# Three ways for four emitters to hold on to light

Place four identical emitters at the corners of a square and let them share a single packet of energy. How long they keep it depends on the rhythm in which they oscillate. Here that is calculated for an ideal square in empty space, with every emitter oscillating at right angles to the square and light as the only way out.

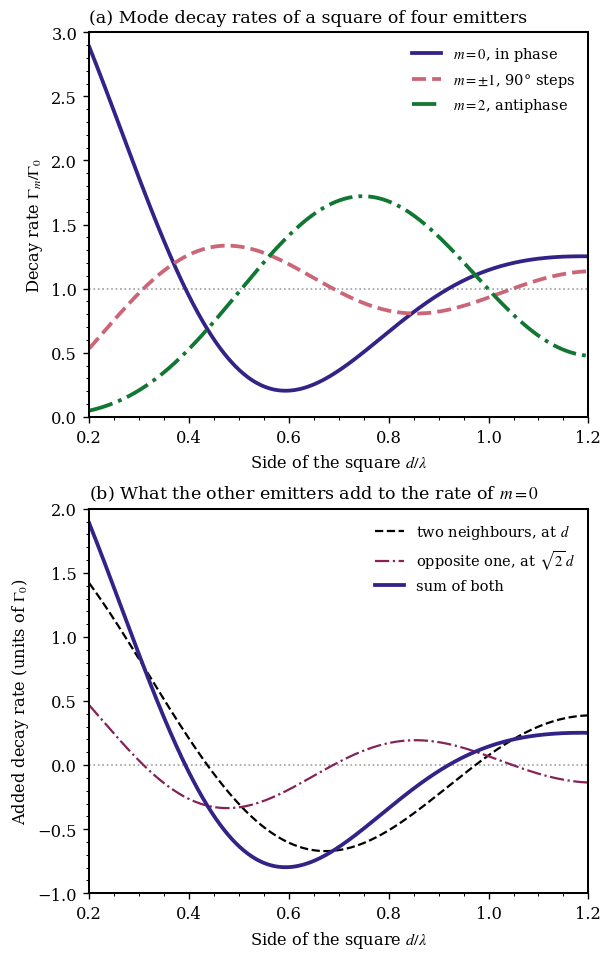

In the upper panel, lower means longer storage. A lone emitter sits at 1, and half that rate means twice the lifetime.

**Small square: opposite rhythms.** When neighbours oscillate against each other, their waves nearly cancel. At the left edge, the green curve is near 0.05, so the energy lasts about 20 times longer than in a lone emitter.

**Medium square: all together.** Moving in step is the worst choice at the left edge, yet it later becomes the best. The lower panel shows why. At a side of 0.6 wavelengths, the two neighbours take about 0.6 off the rate and the opposite emitter another 0.2. That leaves $1-0.6-0.2=0.2$, a fivefold lifetime.

Where does the lead change hands? In both rhythms, diagonal partners move together; only the neighbours' contribution changes sign. The two must therefore tie where the neighbours contribute nothing. Find the first zero of the black dashed curve, then look straight up: blue and green cross there.

**Nearly one wavelength: quarter-cycle steps.** Now each corner runs a quarter-cycle behind the last. One neighbour is ahead and the other equally far behind, so their effects on the rate cancel. Only the opposite emitter counts, and it moves in reverse. The salmon curve is thus the dark red one turned upside down and raised by 1. Its win is modest: at its dip near 0.85 wavelengths, the lifetime gain is only about a quarter.

Follow the lowest curve to the right edge, and one of the earlier winners takes over again. The best rhythm depends on the size of the square, and it can come back.